# Terrace width for one expected nucleus per monolayer in step flow

Two fates of cation adatoms on a stepped III–V(001) surface are considered here: they reach a step and extend it, or two of them meet on the terrace and start an island. This guide derives the terrace width at which one island is expected per square patch of terrace while one monolayer grows. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and units

Lengths are measured in site spacings, so areas are numbers of sites. The adatom density $n$ is the mean number of adatoms per site, and $F$ is the number of cations arriving per site per second, that is, the growth rate in monolayers per second. The diffusion coefficient $D$ then has the unit 1/s.

The premises are:

1. Steps are straight and parallel, with equal spacing $L$. The coordinate $x$ runs across a terrace from one step at $x=0$ to the next at $x=L$.
2. Cations arrive uniformly and do not desorb. The anion supply limits neither diffusion nor attachment.
3. Adatoms hop on a square lattice at total rate $\Gamma$, with equal probability to each of four neighbours. They are dilute, so occupied sites do not block hops.
4. Both steps are perfect sinks: $n(0)=n(L)=0$.
5. A dimer is stable and immobile. Dimers form at the rate $sDn^2$ per site, where $s$ is a constant dimensionless capture number and $n$ is the local mean density.
6. When the density profile is computed, step motion and the adatoms lost in forming dimers are left out. Section 6 bounds both effects. Capture of adatoms by existing islands is left out throughout.

## 2. From hops to a diffusion equation

Number the rows of sites parallel to the steps by $i$. The density does not vary along a row, so hops within a row cancel in the balance. An adatom leaves row $i$ for each adjacent row at rate $\Gamma/4$, which gives

$$\frac{dn_i}{dt}=F+\frac{\Gamma}{4}\,(n_{i+1}-2n_i+n_{i-1}).$$

The bracket is the second difference of $n$. For a profile that varies smoothly from row to row it becomes the second derivative, so

$$\frac{\partial n}{\partial t}=F+D\frac{\partial^2 n}{\partial x^2},\qquad D=\frac{\Gamma}{4}.$$

**Predict:** In the steady state, what kind of curve is $n(x)$, and where is its maximum?

Setting the time derivative to zero gives $n''=-F/D$, a constant. The curve is therefore a parabola. Two integrations give

$$n(x)=-\frac{F}{2D}x^2+c_1x+c_0.$$

The sink at $x=0$ requires $c_0=0$, and the sink at $x=L$ requires $c_1=FL/(2D)$. Hence

$$n(x)=\frac{F}{2D}\,x(L-x).$$

The maximum lies at mid-terrace:

$$n_{\max}=\frac{FL^2}{8D}.$$

This profile also solves the row-by-row balance when $L$ is an integer, because the second difference of $i(L-i)$ is $-2$. Passing to the continuum has therefore not changed the density at the sites.

## 3. What a monolayer time means for the steps

**Predict:** How far does each step move during the time $1/F$?

The slope at the left edge is $n'(0)=FL/(2D)$, so the diffusion current into that edge is $Dn'(0)=FL/2$ per unit step length. By symmetry the right edge receives the same current. Each step borders two terraces and collects $FL/2$ from each, a total of $FL$.

Advancing a step by one row takes one atom per site along the step. The step speed is therefore

$$v=FL,$$

and in the monolayer time $1/F$ each step advances by $L$, one full terrace width. All steps move together, so the spacing stays $L$. The patch in which nuclei are counted moves with the steps.

## 4. Adding up the nucleation rate

The local rate is proportional to $n^2$, so it has to be integrated across the terrace.

**Predict:** Suppose you replace $n^2$ by the square of the average density. Do you obtain too many nuclei or too few?

The average density is

$$\bar n=\frac1L\int_0^L n\,dx=\frac{F}{2DL}\left(\frac{L^3}{2}-\frac{L^3}{3}\right)=\frac{FL^2}{12D}.$$

The average of a square exceeds the square of the average by the variance, so the shortcut gives too few. The required integral is

$$\int_0^L n^2\,dx=\frac{F^2}{4D^2}\int_0^L\left(L^2x^2-2Lx^3+x^4\right)dx.$$

Term by term, the polynomial gives

$$L^5\left(\frac13-\frac12+\frac15\right)=\frac{L^5}{30},$$

and therefore

$$\int_0^L n^2\,dx=\frac{F^2L^5}{120D^2}.$$

The shortcut would give $L\bar n^2=F^2L^5/(144D^2)$, which is smaller by the factor $5/6$.

Multiplying by $sD$ gives the number of nuclei formed per second and per unit length along the step:

$$J=sD\int_0^L n^2\,dx=\frac{sF^2L^5}{120D}.$$

One factor $D$ has cancelled. Faster diffusion makes adatoms meet more readily at a given density, but it lowers $n^2$ by two powers of $D$. The net effect is fewer nuclei.

## 5. The criterion and the limiting width

Take a patch that spans the terrace and has length $L$ along the step. Its area is $L\times L$.

**Predict:** Which power of $L$ will the number of nuclei per monolayer time contain?

The patch nucleates at the rate $JL$, and the monolayer time is $1/F$. The expected number is

$$\mu(L)=\frac{JL}{F}=\frac{sFL^6}{120D}.$$

Four powers of $L$ come from $n^2$, one from integrating across the terrace and one from the length along the step. Setting $\mu(L_c)=1$ gives

$$\boxed{L_c=\left(\frac{120\,D}{sF}\right)^{1/6}}$$

with $L_c$ in site spacings, $D$ in 1/s and $F$ in monolayers per second. For any other width,

$$\mu(L)=\left(\frac{L}{L_c}\right)^6.$$

**Predict:** By what factor must $F$ rise to halve $L_c$?

Since $L_c\propto F^{-1/6}$, the factor is $2^6$. Conversely, halving the terrace width at fixed $F$ and $D$ divides the expected number of nuclei by $2^6$.

### Is a terrace of width $L_c$ free of nuclei?

The criterion fixes an expected number, from which a probability follows. Assume that nucleation events on a bare patch are independent in time and occur at the constant rate $\mu F$. Divide the monolayer time into $N$ equal intervals. For large $N$, each interval brings a nucleus with probability $\mu/N$. The probability that none forms is

$$P_0=\lim_{N\to\infty}\left(1-\frac{\mu}{N}\right)^N=e^{-\mu}.$$

At $L=L_c$ this equals $1/e$. The width $L_c$ thus marks a crossover. To keep the expected number at or below a chosen value $\mu_0$, the terrace width must satisfy

$$L\le\mu_0^{1/6}L_c.$$

## 6. Checking what was left out

Call the parabola of section 2 $n_0$. Dimer formation and step motion are now restored one at a time.

### Adatoms lost in forming dimers

Forming a dimer removes two adatoms, so the balance becomes

$$Dn''+F-2sDn^2=0.$$

**Predict:** At $L=L_c$, what fraction of the arriving atoms does the parabola assign to new dimers?

During a monolayer time $L_c^2$ atoms arrive on the patch, and one dimer takes two of them. The fraction is $2/L_c^2$.

The effect on the density can also be bounded. The difference $w=n_0-n$ obeys $w''=-2sn^2\le0$ and vanishes at both steps. A concave function with zero end values is nowhere negative, so $n\le n_0$. Now define

$$\eta=\frac{2sDn_{\max}^2}{F}=\frac{sFL^4}{32D}.$$

The function $\eta n_0-w$ also vanishes at both steps, and

$$D(\eta n_0-w)''=-\eta F+2sDn^2\le-\eta F+2sDn_{\max}^2=0.$$

It is concave too, hence nonnegative, which means $w\le\eta n_0$. The two results together read

$$(1-\eta)\,n_0\le n\le n_0.$$

At the limiting width, $sF/D=120/L_c^6$, so $\eta=15/(4L_c^2)$.

### Moving steps

Let the steps move towards $+x$. In coordinates that travel with them, the steady balance gains a drift term:

$$Dn''+vn'+F=0,\qquad v=FL.$$

The speed is still $FL$, because the drift term integrates to zero between two points where $n=0$. The slope of the parabola is largest in magnitude at the steps, where it equals $FL/(2D)$. Compared with $F$, the drift term evaluated on the parabola is therefore at most

$$\varepsilon=\frac{v}{F}\,\frac{FL}{2D}=\frac{FL^2}{2D}.$$

Apply the operator $D\,d^2/dx^2+v\,d/dx$ to the two functions $\varepsilon n\pm(n-n_0)$. The result is $-\varepsilon F\mp vn_0'$, which is nowhere positive. Both functions vanish at the steps, so by the maximum principle neither is negative inside. Hence

$$|n-n_0|\le\varepsilon n.$$

At the limiting width, $\varepsilon=60/(sL_c^4)$.

### Discrete rows

For integer $L$, the integral of $n^2$ can be replaced by a sum over rows:

$$\sum_{i=1}^{L-1}i^2(L-i)^2=\frac{L(L^4-1)}{30}.$$

Compared with $L^5/30$, the count is reduced by the factor $1-L^{-4}$.

## 7. From site units to a wafer miscut

If the site spacing is $a$, the terrace width in ordinary length units is $La$. On a zinc-blende (001) surface with cubic lattice constant $a_0$, the cation sites of the unreconstructed plane form a square lattice with $a=a_0/\sqrt2$. A step one monolayer high, meaning one cation plane plus one anion plane, has height $h=a_0/2=a/\sqrt2$.

**Predict:** Does the miscut angle that belongs to $L_c$ depend on the lattice constant?

For a regular train of such steps, the miscut angle $\theta$ obeys

$$\tan\theta=\frac{h}{La}=\frac{1}{\sqrt2\,L}.$$

The lattice constant cancels once $L$ is given in site spacings. Terraces narrower than $L_c$ require a miscut larger than $\theta_c=\arctan[1/(\sqrt2L_c)]$.

## 8. Numerical illustration: a model III–V(001) surface

Consider a model zinc-blende (001) surface with cation adatoms at 600 °C, growing at 0.5 monolayers per second. The hop rate is taken as $\Gamma=\nu e^{-E/(k_BT)}$. The assumed parameters are an attempt frequency $\nu$ of 10¹³ 1/s, a hopping barrier $E$ of 1.0 eV, a capture number $s$ of 3 and a site spacing $a$ of 0.4 nm. The results belong to this model.

**Diffusion.** The temperature is 873.15 K. The hop rate is 1.69 × 10⁷ 1/s, and $D=\Gamma/4$ is 4.23 × 10⁶ 1/s.

**Limiting width.** Inserting $D$, $s$ and $F$ into the boxed formula gives $L_c$ = 26.4 site spacings, or 10.6 nm. The corresponding miscut $\theta_c$ is 1.53°.

**Omitted effects.** At this width the dimer-loss bound $\eta$ is 0.0054, and the step-motion bound $\varepsilon$ is 4.1 × 10⁻⁵. The row correction $L^{-4}$, evaluated at $L_c$, is 2.1 × 10⁻⁶. The first is below one percent, and the other two are below one part in a thousand.

**Predict:** The wafer has a miscut of 2°. Is one nucleus per patch and monolayer time expected, or fewer?

The terrace width is $L=1/(\sqrt2\tan\theta)$ = 20.2 site spacings, which is less than $L_c$. The expected number of nuclei is $\mu=(L/L_c)^6$ = 0.204, fewer than one. The probability that an $L\times L$ patch stays free of nuclei for one monolayer time is $e^{-\mu}$ = 0.816.

The probability $P_0$ that an $L\times L$ patch stays free of nuclei for one monolayer time is plotted against the terrace width $L$, with the model surface held at 600 °C and 0.5 monolayers per second. It stays close to one on narrow terraces and then falls steeply but continuously, passing through $1/e$ at $L_c$. The example wafer lies on the upper part of this fall.

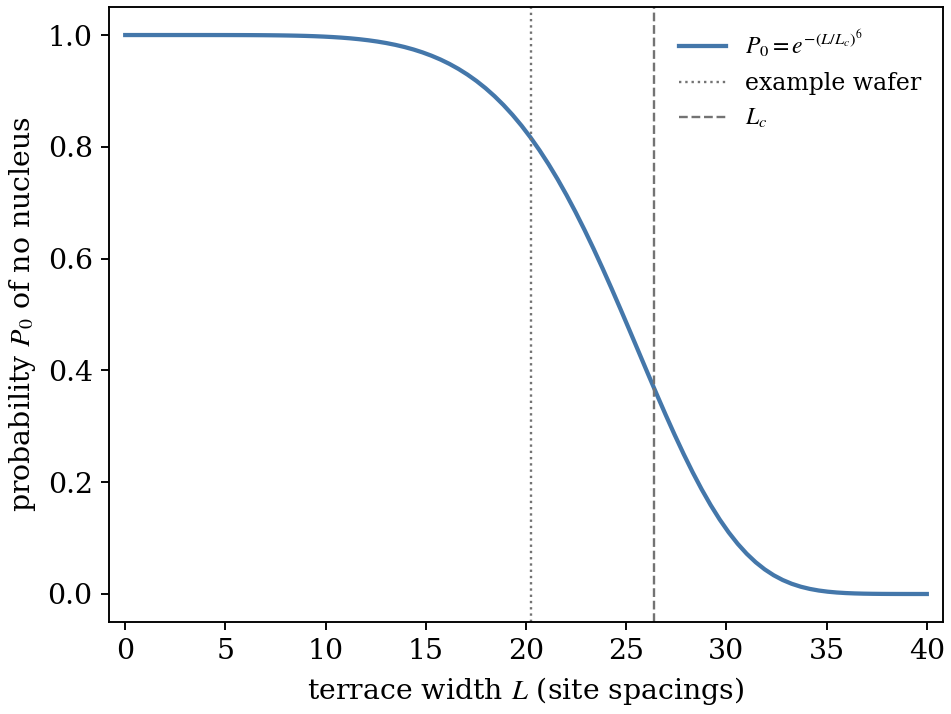

